# Working notes: top composition and thickness of a graded AlGaAs layer from reflection at 900 nm

## Data and model

I want the aluminium fraction at the top of a graded layer and the thickness of that layer. The layer is a model of Al$_x$Ga$_{1-x}$As on GaAs. The readings below are made for this exercise and rounded as data are. They refer to normal incidence from a medium of index 1 at a vacuum wavelength $\lambda=$ 900 nm.

| Reading | Value | Standard error |
|---|---|---|
| Reflectance $R_s$ of the bare substrate | 0.3195 | 0.0002 |
| Reflectance $R$ of the graded sample | 0.3049 | 0.0002 |
| Reflection phase of the graded sample, minus $\pi$: $\delta$ | 0.0239 rad | 0.0003 rad |

The standard errors include the rounding, and I first take the three errors as independent. The phase is referred to the top surface, with time factor $\exp(-i\omega t)$.

My premises are these:

- The depth $z$ runs from the top surface, $z=0$, into the sample. The graded layer ends at $z=d$, and a uniform substrate of index $n_s$ fills the space below it.
- All indices are real, the media are isotropic and nonmagnetic, and nothing returns from the back of the substrate.
- The composition falls linearly from $x_t$ at the top to 0 at $z=d$.
- Index and composition are tied by $1/n=1/n_s+g\,x$, with an assumed coefficient $g=$ 0.05.

The last two premises make $1/n$ linear in depth. The unknowns are $n_s$, the index $n_t$ just below the top surface, $x_t$ and $d$.

## The equation for the local reflection ratio

For s polarisation the transverse electric field obeys $E''+q^2E=0$. Here $q^2=(2\pi n/\lambda)^2-k_x^2$, and $k_x$ is the conserved wavenumber along the surface. I split the field at each depth into a part going down and a part going up:

$$E=a+b,\qquad E'=iq(a-b).$$

Differentiating the first relation and using the second gives $a'+b'=iq(a-b)$. Differentiating the second and inserting the field equation gives

$$a'-b'=iq(a+b)-\frac{q'}{q}(a-b).$$

Half the sum and half the difference of these two lines are

$$a'=iqa-\frac{q'}{2q}(a-b),\qquad b'=-iqb+\frac{q'}{2q}(a-b).$$

With $r=b/a$ and $r'=b'/a-r\,a'/a$, I obtain the Riccati equation

$$\frac{dr}{dz}=-2iq\,r+\frac{q'}{2q}\left(1-r^2\right).$$

No wave comes up from the uniform substrate, so $r=0$ there. The index is continuous at $z=d$, so $r(d)=0$ is also the end condition inside the layer.

## Solution for this grade

At normal incidence $k_x=0$ and $q=2\pi n/\lambda$. Since $1/n$ is linear in depth, the quantity

$$\kappa=\frac{q'}{2q^2}=-\frac12\frac{d}{dz}\frac1q$$

is constant through the layer. I use the phase depth $\tau=\int_0^z q\,dz$, with total $T$ at $z=d$, and count upward from the substrate with $\sigma=T-\tau$. The Riccati equation becomes

$$\frac{dr}{d\sigma}=\kappa r^2+2ir-\kappa,\qquad r(\sigma=0)=0.$$

The substitution $r=-w'/(\kappa w)$, with primes now for $d/d\sigma$, turns it into $w''=2iw'+\kappa^2w$. Writing $w=e^{i\sigma}v$ leaves $v''=-(1-\kappa^2)v$. For $0<\kappa<1$ I set $s=\sqrt{1-\kappa^2}$. The condition $w'(0)=0$ then selects $v=s\cos s\sigma-i\sin s\sigma$, up to a factor. At the top of the layer this gives

$$r_t=-\frac{\kappa\sin sT}{s\cos sT-i\sin sT}.$$

Two more relations connect $\kappa$ and $T$ with the unknowns. From $d\ln q/d\tau=2\kappa$ I get

$$L\equiv\ln\frac{n_s}{n_t}=2\kappa T,$$

and from the linear fall of $1/q$

$$d=\frac{\lambda}{4\pi\kappa}\left(\frac1{n_t}-\frac1{n_s}\right).$$

## From the readings to an admittance

The measured reflection amplitude is $\rho=-\sqrt R\,e^{i\delta}$. It contains the jump at the top surface, whose size depends on the unknown $n_t$. I avoid that by using the scaled admittance $Y=\lambda E'/(2\pi iE)$, which is continuous there because $E$ and $E'$ are. Just outside,

$$Y=\frac{1-\rho}{1+\rho}=Y_1+iY_2,$$

$$Y_1=\frac{1-R}{D},\quad Y_2=\frac{2\sqrt R\sin\delta}{D},\quad D=1+R-2\sqrt R\cos\delta.$$

The readings give $Y_1=$ 3.4606 and $Y_2=$ 0.1314.

The bare substrate has $Y=n_s$ and a real negative amplitude for $n_s>1$. Its reflectance therefore gives

$$n_s=\frac{1+\sqrt{R_s}}{1-\sqrt{R_s}},$$

which is 3.600.

Just inside the graded layer the same admittance reads

$$Y=n_t\frac{1-r_t}{1+r_t}.$$

This complex equation supplies two real conditions for the two remaining unknowns.

## A first-order look, to find the branch

A phase measurement raises the question of whether several thicknesses fit. I expand in $L$ at fixed $T$. With $\kappa=L/(2T)$, the first order is

$$\ln\frac{Y}{n_s}=-L\left(1-\frac{\sin T}{T}e^{iT}\right).$$

I define $A=\ln(n_s/|Y|)$ and $B=\arg Y$, and put $v=2T$. Then

$$A=L\,\alpha,\quad \alpha=1-\frac{\sin v}{v};\qquad B=L\,\beta,\quad \beta=\frac{1-\cos v}{v}.$$

The ratio is free of $L$:

$$\frac BA=\frac{1-\cos v}{v-\sin v}.$$

Its derivative is

$$\frac{2\sin(v/2)\,[\,v\cos(v/2)-2\sin(v/2)\,]}{(v-\sin v)^2}.$$

With $h=v/2$, the bracket is $2(h\cos h-\sin h)$. It starts at 0 and has the derivative $-2h\sin h$ with respect to $h$, so it is negative for $0<h<\pi$. The ratio therefore falls steadily for $0<v<2\pi$. For $v\ge2\pi$ the numerator is at most 2 and the denominator at least $2\pi$, so the ratio cannot exceed $1/\pi$.

The readings give $B/A=$ 0.977, which is above $1/\pi$. To first order in $L$ there is thus one solution and no family of thicknesses. It has $T=$ 1.22 and $L=$ 0.0525.

The phase depth $T$ is varied in the plot of the first-order ratio $B/A$, which depends on no other parameter. The curve crosses the value from the readings only once, at $T=$ 1.22. From $T=\pi$ onward its later maxima stay below $1/\pi$, so they offer no second thickness.

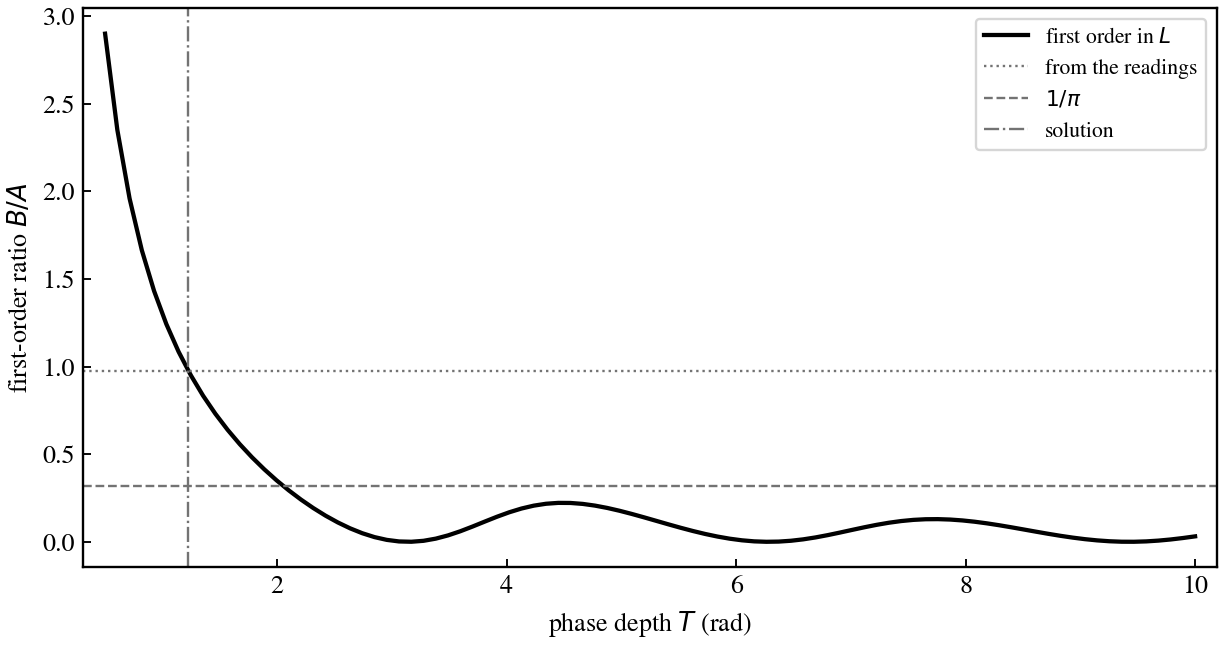

## Inversion without the expansion

Now I keep all orders. With $c=s\cot sT$, the solution at the top is $r_t=-\kappa/(c-i)$, and the admittance becomes

$$\frac{Y}{n_t}=\frac{c+\kappa-i}{c-\kappa-i}.$$

The imaginary part, the squared modulus and the squared distance from 1 of this fraction all have the denominator $|c-\kappa-i|^2$. Their numerators are $2\kappa$, $(c+\kappa)^2+1$ and $4\kappa^2$. Suitable ratios isolate both real parameters:

$$\kappa=\frac{(n_t-Y_1)^2+Y_2^2}{2n_tY_2},\qquad c=\frac{Y_1^2+Y_2^2-n_t^2}{2n_tY_2}.$$

For a trial $n_t$ these formulas fix $\kappa$ and $c$, and $T=L/(2\kappa)$ follows from the index ratio. The trial is right when the two expressions for $c$ agree, that is, when

$$G(n_t)=s\cos sT-c\sin sT=0.$$

Thus the inversion needs one real root. At $n_t=Y_1-Y_2$ the function $G$ is negative, and at $n_t=Y_1$ it is positive, so a root lies between them. It is

- $n_t=$ 3.4160,
- $\kappa=$ 0.0214,
- $T=$ 1.22.

This $T$ differs from the first-order value by less than a twentieth, so I identify the root with the branch found above. It also satisfies $0<\kappa<1$, as the solution required.

The composition and thickness follow:

$$x_t=\frac1g\left(\frac1{n_t}-\frac1{n_s}\right),$$

which gives $x_t=$ 0.300. The thickness formula gives $d=$ 50.0 nm.

## Putting the answer back into the field equation

I check the inversion by a route that uses neither $r$ nor the Riccati equation. In terms of $\eta=n_t/n(z)$, which falls linearly from 1 to $\eta_s=n_t/n_s$, the field equation is

$$4\kappa^2\eta^2\frac{d^2E}{d\eta^2}+E=0.$$

Its solutions are the powers $\eta^{p_\pm}$ with $p_\pm=\tfrac12(1\pm is/\kappa)$. I write $E=\eta^{p_+}+C\eta^{p_-}$. The purely downgoing wave in the substrate requires $E'=iqE$ at $z=d$, hence

$$C=-\eta_s^{\,p_+-p_-}\,\frac{i+2\kappa p_+}{i+2\kappa p_-}.$$

At the top surface the admittance is

$$Y=2i\kappa n_t\,\frac{p_++Cp_-}{1+C}.$$

With the inferred values, $\rho=(1-Y)/(1+Y)$ has the squared modulus 0.3049 and a phase of $\pi$ plus 0.0239 rad. These are the two readings of the graded sample.

## How the data errors enter

The errors first reach the admittance. From $\ln Y=\ln(1-\rho)-\ln(1+\rho)$ and $d\rho=\rho\,(dR/2R+i\,d\delta)$ I find

$$d\ln Y=\frac{Y^2-1}{4Y}\left(\frac{dR}{R}+2i\,d\delta\right),\qquad d\ln n_s=\frac{n_s^2-1}{4n_s}\frac{dR_s}{R_s}.$$

The errors of $A$ and $B$ are $dA=d\ln n_s-\mathrm{Re}\,d\ln Y$ and $dB=\mathrm{Im}\,d\ln Y$. To first order in $L$, differentiating $A=L\alpha(T)$ and $B=L\beta(T)$ and solving the linear pair gives

$$dL=\frac{\beta'\,dA-\alpha'\,dB}{\alpha\beta'-\alpha'\beta},\qquad dT=\frac{\alpha\,dB-\beta\,dA}{L(\alpha\beta'-\alpha'\beta)},$$

where primes mean $d/dT$. At the first-order solution $\alpha'=$ 0.841 and $\beta'=$ −0.0691. The coefficient of $dA$ in $dL$ is therefore smaller in size than that of $dB$, by the ratio $|\beta'/\alpha'|$. The strength of the grade is mainly read from the phase.

For the error bars I differentiate the full inversion. Let $p$ stand for $R_s$, $R$ or $\delta$, and let $f(n_t,p)$ be $x_t$ or $d$. Since $G=0$ must persist when a reading changes,

$$\frac{dn_t}{dp}=-\frac{\partial G/\partial p}{\partial G/\partial n_t},\qquad \frac{df}{dp}=\frac{\partial f}{\partial p}+\frac{\partial f}{\partial n_t}\frac{dn_t}{dp}.$$

The linearised changes caused by raising each reading by one standard error are:

| Reading raised | Change of $x_t$ | Change of $d$ (nm) |
|---|---|---|
| $R_s$ | 1.6 × 10⁻⁴ | 0.42 |
| $R$ | −1.4 × 10⁻⁴ | −0.46 |
| $\delta$ | 0.0036 | −0.38 |

For independent errors the variances add:

$$\sigma_f^2=\sum_p\left(\frac{df}{dp}\right)^2\sigma_p^2.$$

This gives $\sigma_x=$ 0.0036 and $\sigma_d=$ 0.73 nm. The phase contributes more than nine tenths of the variance of $x_t$, in line with the first-order coefficients.

**A shared reflectance scale.** Suppose instead that $R_s$ and $R$ carry the same small fractional error $\varepsilon$. The thickness then shifts by

$$\Delta d=\left(R_s\frac{dd}{dR_s}+R\frac{dd}{dR}\right)\varepsilon.$$

The bracket is −39 nm, while the second term alone is −710 nm. The shared error therefore moves $d$ by less than a tenth of what the same fractional error in $R$ alone would do. The reason is visible in $dA$, where the substrate and sample terms have opposite signs.

**The composition gradient.** The mean gradient is $x_t/d=$ 0.00599 per nm. Its relative error must be built from the common data:

$$\left(\frac{\sigma_{x/d}}{x_t/d}\right)^2=\sum_p\left(\frac1{x_t}\frac{dx_t}{dp}-\frac1d\frac{dd}{dp}\right)^2\sigma_p^2.$$

The result is 2.3 percent. Adding the separate relative errors of $x_t$ and $d$ in quadrature would give 1.9 percent. That value is too small, because it drops the negative covariance of $x_t$ and $d$.

**The assumed coefficient.** The value of $g$ does not enter $n_s$, $n_t$ or $d$. It enters $x_t$ as $1/g$, so a small fractional error of $g$ gives an equal and opposite fractional error of $x_t$. The error bar on $x_t$ is conditional on the assumed $g$.

## Inferred values

| Parameter | Value | Standard error from the data |
|---|---|---|
| Substrate index $n_s$ | 3.600 | 0.0019 |
| Index at the top $n_t$ | 3.416 | 0.0026 |
| Aluminium fraction at the top $x_t$ | 0.300 | 0.0036 |
| Layer thickness $d$ | 50.0 nm | 0.73 nm |

These values belong to the lossless model with a linear composition grade, the stated index relation and independent data errors.